# Semiclassical width of a shape resonance

## Premises and conventions

Two fragments of reduced mass $\mu$ move in a single potential $V(r)$ with zero orbital angular momentum. Their radial wave function $u(r)$ obeys

$$u''+k^2u=0,\qquad k^2(r)=\frac{2\mu\,[E-V(r)]}{\hbar^2}.$$

The potential rises steeply at small $r$, has a minimum $V_e>0$ at $r_e$ and a single quadratic maximum $V_b$ at $r_b>r_e$, and falls to zero at large $r$. For $V_e<E<V_b$ there are three turning points $r_1<r_2<r_3$ at which $V=E$. The well lies between $r_1$ and $r_2$, and the barrier lies between $r_2$ and $r_3$. Each region has its own dimensionless integral:

$$\Phi(E)=\int_{r_1}^{r_2}k\,dr,\qquad \theta(E)=\int_{r_2}^{r_3}|k|\,dr. \tag{1}$$

A **shape resonance** is a solution that is concentrated in the well, decays toward small $r$ and is a purely outgoing wave beyond the barrier. With the time factor $e^{-iEt/\hbar}$, its energy is written $E_v-i\Gamma/2$, where $v=0,1,2,\dots$ labels the level. The probability of remaining in the well then decays as $e^{-\Gamma t/\hbar}$, so the width $\Gamma$ corresponds to a lifetime $\tau=\hbar/\Gamma$.

We use the WKB approximation, whose premise is $|dk/dr|\ll|k|^2$ away from the turning points. At an isolated turning point, where $V$ can be taken as linear, the Airy connection formulas join the forbidden side (left of each arrow) to the allowed side (right of it):

$$\frac{e^{-\sigma}}{\sqrt{|k|}}\;\leftrightarrow\;\frac{2\cos(s-\pi/4)}{\sqrt{k}},\qquad \frac{e^{\sigma}}{\sqrt{|k|}}\;\leftrightarrow\;-\frac{\sin(s-\pi/4)}{\sqrt{k}}. \tag{2}$$

Here $s$ and $\sigma$ are the integrals of $|k|$ from the turning point into the allowed and forbidden regions, both counted as positive.

## Problem 1. Levels of the closed well

Treat the barrier as impenetrable. Find the energy levels, relate $d\Phi/dE$ to the classical period, and normalize the wave function for a well that holds many oscillations of $u$.

**Solution.** The wave must decay to the left of $r_1$. The first of the formulas (2) then fixes its form in the well:

$$u=\frac{A}{\sqrt{k}}\cos\!\left(\int_{r_1}^{r}k\,dr'-\frac{\pi}{4}\right)=\frac{A}{\sqrt{k}}\cos\!\left(\Phi-s-\frac{\pi}{4}\right), \tag{3}$$

where $s=\int_r^{r_2}k\,dr'$ and $A$ is real. Decay to the right of $r_2$ requires the same function to be proportional to $\cos(s-\pi/4)$. The two cosines agree, up to a sign $(-1)^v$, when

$$\Phi(E_v)=\left(v+\tfrac12\right)\pi. \tag{4}$$

When $\Phi$ is differentiated, the moving limits contribute nothing because $k$ vanishes there. Since $\partial k/\partial E=\mu/(\hbar^2k)$ and the classical speed is $\hbar k/\mu$,

$$\frac{d\Phi}{dE}=\frac{T}{2\hbar},\qquad T=2\int_{r_1}^{r_2}\frac{\mu\,dr}{\hbar k}=\frac{2\pi}{\omega}. \tag{5}$$

The period $T$ is the time for a full round trip at energy $E$. By (4) and (5), $dE_v/dv=\hbar\omega$, so $\omega$ measures the local level spacing and has to be evaluated at the energy of the level.

To normalize, we integrate over the allowed region and replace the rapidly oscillating $\cos^2$ by its mean value $1/2$:

$$1=\frac{A^2}{2}\int_{r_1}^{r_2}\frac{dr}{k}=\frac{A^2\hbar T}{4\mu},\qquad\text{so}\qquad A^2=\frac{4\mu}{\hbar T}. \tag{6}$$

## Problem 2. Leakage through a thick barrier

Let $\theta\gg1$, so that $r_2$ and $r_3$ are isolated turning points. Find the outgoing probability current and from it the width.

**Solution.** Connecting (3) across $r_2$ gives a decaying wave under the barrier. With $\sigma=\int_r^{r_3}|k|\,dr'$, the integral from $r_2$ to $r$ equals $\theta-\sigma$, and therefore

$$u=(-1)^v\,\frac{A}{2}\,e^{-\theta}\,\frac{e^{\sigma}}{\sqrt{|k|}}.$$

Beyond the barrier we need an outgoing wave. Measure $s$ outward from $r_3$, split the complex exponential into cosine and sine, and apply both formulas (2):

$$\frac{B}{\sqrt{|k|}}\left(\tfrac12e^{-\sigma}-i\,e^{\sigma}\right)\;\leftrightarrow\;\frac{B}{\sqrt{k}}\,e^{i(s-\pi/4)}.$$

Toward the well side of the barrier, $\sigma$ approaches $\theta$ and the ratio of the first term to the second has magnitude $e^{-2\theta}/2$. To leading order in this ratio we match the terms in $e^{\sigma}$, which gives $|B|=(A/2)e^{-\theta}$. With (6), the outgoing current is

$$j=\frac{\hbar}{\mu}\,\mathrm{Im}\,(u^*u')=\frac{\hbar|B|^2}{\mu}=\frac{e^{-2\theta}}{T}.$$

The well holds unit probability and loses it at the rate $\Gamma/\hbar$. Conservation of probability requires this rate to equal $j$, so

$$\boxed{\;\Gamma=\frac{\hbar}{T}\,e^{-2\theta}=\frac{\hbar\omega}{2\pi}\,e^{-2\theta}\;}\qquad(\theta\gg1). \tag{7}$$

The decay rate is thus the number of arrivals at the barrier per unit time, $1/T$, multiplied by an escape probability $e^{-2\theta}$ per arrival.

## Problem 3. Reflection from a parabolic barrier

As $E$ approaches $V_b$, the points $r_2$ and $r_3$ merge and must be crossed in a single step. For

$$V=V_b-\tfrac12\mu\omega_b^2(r-r_b)^2,$$

find the amplitude with which a wave arriving from the well is reflected.

**Solution.** Introduce a scaled distance and a scaled depth below the top:

$$z=\sqrt{\frac{2\mu\omega_b}{\hbar}}\,(r-r_b),\qquad a=\frac{V_b-E}{\hbar\omega_b}>0.$$

The wave equation becomes $d^2u/dz^2+(z^2/4-a)u=0$. Its turning points are $z=\pm2\sqrt a$, and the barrier integral is the area of half an ellipse:

$$\theta=\int_{-2\sqrt a}^{2\sqrt a}\sqrt{a-z^2/4}\;dz=\pi a. \tag{8}$$

The substitution $w=e^{-i\pi/4}z$ turns the wave equation into Weber's equation. One solution is the parabolic cylinder function $D_\nu(w)$ with $\nu=-\tfrac12-ia$. Its asymptotic forms for large $|w|$ are

$$D_\nu\sim w^\nu e^{-w^2/4}\qquad(\arg w=-\pi/4),$$

$$D_\nu\sim w^\nu e^{-w^2/4}-\frac{\sqrt{2\pi}\,e^{i\pi\nu}}{\Gamma_{\mathrm E}(-\nu)}\,w^{-\nu-1}e^{w^2/4}\qquad(\arg w=3\pi/4),$$

where $\Gamma_{\mathrm E}$ denotes Euler's gamma function. Define the phase $\chi=z^2/4-a\ln|z|$. For large positive $z$ the first form gives $u\propto z^{-1/2}e^{i\chi}$, which is purely outgoing, as required. For large negative $z$ the second form gives

$$u\propto|z|^{-1/2}\left[e^{-i\chi}-i\,\frac{\Gamma_{\mathrm E}(\tfrac12+ia)\,e^{\pi a/2}}{\sqrt{2\pi}}\,e^{i\chi}\right].$$

On this side $\chi$ decreases as $r$ increases, so $e^{-i\chi}$ is the incident wave and $e^{i\chi}$ is the reflected wave.

To join this solution to (3), we express $\chi$ through the WKB phase measured from the turning point:

$$s=\int_{2\sqrt a}^{|z|}\sqrt{t^2/4-a}\;dt=\frac{|z|}{2}\sqrt{\frac{z^2}{4}-a}-a\,\operatorname{arcosh}\frac{|z|}{2\sqrt a}. \tag{9}$$

For large $|z|$ this becomes $s=\chi-\tfrac12(a-a\ln a)$. The modulus of the reflected wave follows from the identity $|\Gamma_{\mathrm E}(\tfrac12+ia)|^2=\pi/\cosh\pi a$. Together these give

$$u\propto\frac{e^{-is}+\mathcal R\,e^{is}}{\sqrt k},\qquad \mathcal R=-i\,e^{i\phi-L/2}, \tag{10}$$

with a loss exponent $L$ and a barrier phase $\phi$ defined by

$$L=\ln\!\left(1+e^{-2\theta}\right),\qquad \phi=\arg\Gamma_{\mathrm E}\!\left(\tfrac12+ia\right)+a-a\ln a. \tag{11}$$

The argument is taken continuous in $a$ and zero at $a=0$. The reflection probability is $|\mathcal R|^2=e^{-L}$. The transmission probability is therefore $1/(1+e^{2\theta})$, which tends to $e^{-2\theta}$ for a thick barrier and to $1/2$ at the top.

## Problem 4. A width formula that reaches the barrier top

Take as a further premise that the actual barrier reflects like the parabola with the same barrier integral, so that (10) and (11) hold with $a=\theta/\pi$ and $\theta$ from (1). Find the complex resonance energy.

**Solution.** Splitting the cosine in (3) into exponentials gives

$$u\propto\frac{e^{-is}+i\,e^{-2i\Phi}\,e^{is}}{\sqrt k}.$$

This must be the same function as (10), so $ie^{-2i\Phi}=\mathcal R$, or $\exp(2i\Phi+i\phi-L/2)=-1$. Taking the logarithm yields

$$\Phi+\frac{\phi}{2}+\frac{i}{4}L=\left(v+\tfrac12\right)\pi. \tag{12}$$

Because $L>0$ at real energies, the solution lies at a complex energy, to which the three functions are continued analytically. Define the real level position $E_v$ and an effective period $T^*$ by

$$\Phi(E_v)+\tfrac12\phi(E_v)=\left(v+\tfrac12\right)\pi,\qquad T^*=T+\hbar\frac{d\phi}{dE}=\frac{2\pi}{\omega^*}. \tag{13}$$

By (5), the slope of $\Phi+\phi/2$ with energy is $T^*/2\hbar$. We require the resonance to be narrow enough for (12) to be linearized in $\delta E=E-E_v$. Then

$$\frac{T^*}{2\hbar}\,(1+i\eta)\,\delta E+\frac{i}{4}L=0,\qquad \eta=\frac{\hbar}{2T^*}\frac{dL}{dE},$$

with all coefficients evaluated at $E_v$. The width is $-2\,\mathrm{Im}\,\delta E=\hbar L/[T^*(1+\eta^2)]$. For $\eta\ll1$ this is

$$\boxed{\;\Gamma=\frac{\hbar L}{T^*}=\frac{\hbar\omega^*}{2\pi}\,\ln\!\left(1+e^{-2\theta}\right)\;} \tag{14}$$

Equation (14) can be rewritten as $e^{-\Gamma T^*/\hbar}=|\mathcal R|^2$. In each interval $T^*$ the trapped probability is multiplied by the reflection probability, and the logarithm converts this factor into a rate.

For large $\theta$, $L$ tends to $e^{-2\theta}$, and Stirling's series gives $\phi\approx1/(24a)$. The phase and its derivative with respect to $a$ then tend to zero, so (13) reduces to (4) and (14) reduces to (7).

## Problem 5. The period at the barrier top

Show that the classical period diverges as $E\to V_b$ while $T^*$ stays finite. Compare the limits of (7) and (14).

**Solution.** Split the well at a fixed point $z=-Z$ inside the region where the parabola represents $V$. The motion to the left of this point takes a time $T_0$ per round trip, which stays finite because that stretch does not contain the maximum.

For the remaining stretch, (9) gives $\partial s/\partial a=-\operatorname{arcosh}(Z/2\sqrt a)$. With $dE=-\hbar\omega_b\,da$ and (5),

$$T=T_0+\frac{2}{\omega_b}\operatorname{arcosh}\frac{Z}{2\sqrt a}\;\approx\;T_0+\frac{1}{\omega_b}\ln\frac{Z^2}{a}\qquad(a\to0).$$

The period diverges logarithmically. Differentiating the phase in (11) gives

$$\hbar\frac{d\phi}{dE}=\frac{1}{\omega_b}\left[\ln a-\mathrm{Re}\,\psi\!\left(\tfrac12+ia\right)\right],$$

where $\psi$ is the digamma function. The terms in $\ln a$ cancel in the sum $T^*$. Using $\psi(\tfrac12)=-\gamma-2\ln2$, with $\gamma$ Euler's constant, we obtain

$$T^*(V_b)=T_0+\frac{\ln(4Z^2)+\gamma}{\omega_b}.$$

At the top, $\theta=0$, and (14) gives the finite width $\hbar\ln2/T^*(V_b)$. Equation (7), continued to the same energy, would give zero because $T$ diverges. A finite limit therefore requires $\omega$ to be replaced by $\omega^*$ when $e^{-2\theta}$ is replaced by the logarithm.

## Problem 6. A model of the nitrogen dication

Represent $\mathrm{N_2^{2+}}$ by two $\mathrm{N^+}$ ions, each of mass 14 amu, with Coulomb repulsion and a Morse bond:

$$V(r)=\frac{q^2}{4\pi\varepsilon_0r}+U_0\,(y^2-2y),\qquad y=e^{-\beta(r-r_0)}.$$

Here $q$ is the elementary charge, and the zero of energy is that of the separated ions at rest. The assumed parameters are $U_0$ = 7.9 eV, $\beta$ = 3 Å⁻¹ and $r_0$ = 1.1 Å. The molecule does not rotate, and tunneling on this single curve is its sole decay channel. All results below belong to this model.

Locate the well and the barrier, and count the levels below the top.

**Solution.** The reduced mass is half the ion mass, $\mu$ = 7 amu. The stationary points lie where the Coulomb force balances the bond force:

$$\frac{q^2}{4\pi\varepsilon_0r^2}=2\beta U_0\,y(1-y).$$

The curvature at either point is

$$V''=\frac{q^2}{2\pi\varepsilon_0r^3}+2\beta^2U_0\,y(2y-1),$$

and it defines the frequencies $\omega_e=\sqrt{V''(r_e)/\mu}$ and $\omega_b=\sqrt{-V''(r_b)/\mu}$. Solving the force balance numerically gives:

| Point | Position (Å) | Energy (eV) | $\hbar\omega_e$ or $\hbar\omega_b$ (meV) |
|---|---|---|---|
| Well minimum | 1.21 | 4.624 | 187 |
| Barrier top | 1.89 | 6.211 | 62.7 |

The well is 1.59 eV deep, measured from the barrier top. Its bottom lies above the energy of the separated ions, so every vibrational level in it can decay by tunneling.

At the top $\phi=0$, and numerical integration of (1) gives $\Phi(V_b)/\pi-\tfrac12$ = 11.25. Condition (13) is thus met below the top for the twelve levels $v=0,\dots,11$.

Within the parabolic region, (8) gives $e^{-2\theta}=\exp[-2\pi(V_b-E)/\hbar\omega_b]$. This factor falls tenfold for each step of $\hbar\omega_b\ln10/2\pi$ = 23.0 meV down from the top.

## Problem 7. Which levels reach the detector?

Dications described by this model leave a nitrogen process plasma and take 1000 ns to reach a detector. Find the widths and lifetimes of the four highest levels below the barrier top, compare (14) with (7), and decide which of these levels survive the flight.

**Solution.** For a trial energy, solve $V(r)=E$ for the three turning points and evaluate the two integrals (1). Form $\phi$ from (11) with $a=\theta/\pi$, and adjust the energy until (13) holds. The energy derivatives of $\Phi$ and of $\Phi+\phi/2$ give $T$ and $T^*$.

| $v$ | $E_v$ (eV) | $V_b-E_v$ (meV) | $\theta$ | $T$ (fs) | $T^*$ (fs) |
|---|---|---|---|---|---|
| 8 | 5.920 | 291 | 15.0 | 36.5 | 36.5 |
| 9 | 6.028 | 183 | 9.36 | 40.8 | 40.9 |
| 10 | 6.122 | 89.3 | 4.51 | 47.8 | 48.1 |
| 11 | 6.196 | 14.6 | 0.733 | 66.3 | 67.6 |

Equation (14) then gives the widths. The last column below is the ratio of (14) to (7) at the same energy, $Le^{2\theta}\,T/T^*$.

| $v$ | $\Gamma$ (eV) | $\tau$ (s) | Ratio of (14) to (7) |
|---|---|---|---|
| 8 | 1.7 × 10⁻¹⁵ | 0.40 | 0.999 |
| 9 | 1.2 × 10⁻¹⁰ | 5.5 × 10⁻⁶ | 0.999 |
| 10 | 1.6 × 10⁻⁶ | 4.0 × 10⁻¹⁰ | 0.995 |
| 11 | 0.0020 | 3.3 × 10⁻¹³ | 0.882 |

For $v=8$, 9 and 10 the two formulas agree to within one percent. For $v=11$ the barrier integral is below one: the logarithm changes the width by a factor of 0.900, and the effective period changes it by a factor of 0.980. The slope parameter of this level is $\eta$ = 0.092, so the divisor $1+\eta^2$ that was set to one in (14) equals 1.008.

From $v=8$ to $v=11$ the effective period changes by a factor of 1.9, while the lifetime falls by 12.1 powers of ten. The barrier integral therefore controls the spread of the lifetimes.

The fraction that survives a flight time $t$ is $e^{-t/\tau}$. Level $v=8$ loses less than one part in a thousand, and level $v=9$ arrives with a surviving fraction of 0.83. Levels $v=10$ and $v=11$ have lifetimes below one hundredth of the flight time and break up on the way. Each of these decays yields two $\mathrm{N^+}$ ions that share the energy $E_v$ equally in the center-of-mass frame: 3.06 eV per ion for $v=10$ and 3.10 eV per ion for $v=11$.

The plot below shows the lifetime $\hbar/\Gamma$ on the model curve against the depth $V_b-E$ below the barrier top, with the four levels marked as points. The lifetime grows almost exponentially with depth, and on this scale (7) and (14) nearly coincide, even at $v=11$, where the ratio of the widths is 0.88. The line at the flight time of 1000 ns separates $v=8$ and $v=9$, which mostly survive, from $v=10$ and $v=11$, which break up on the way.

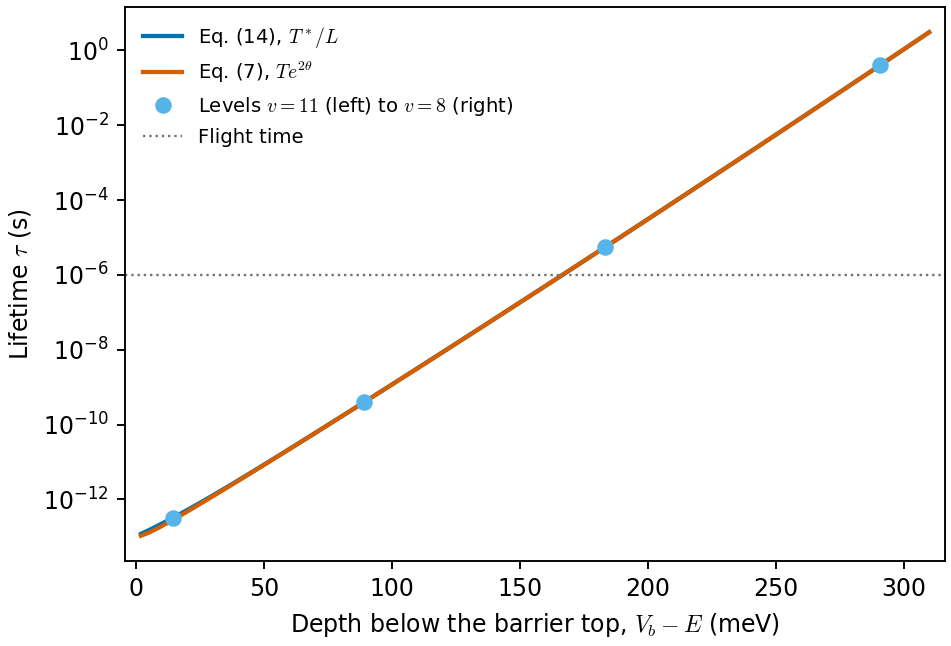

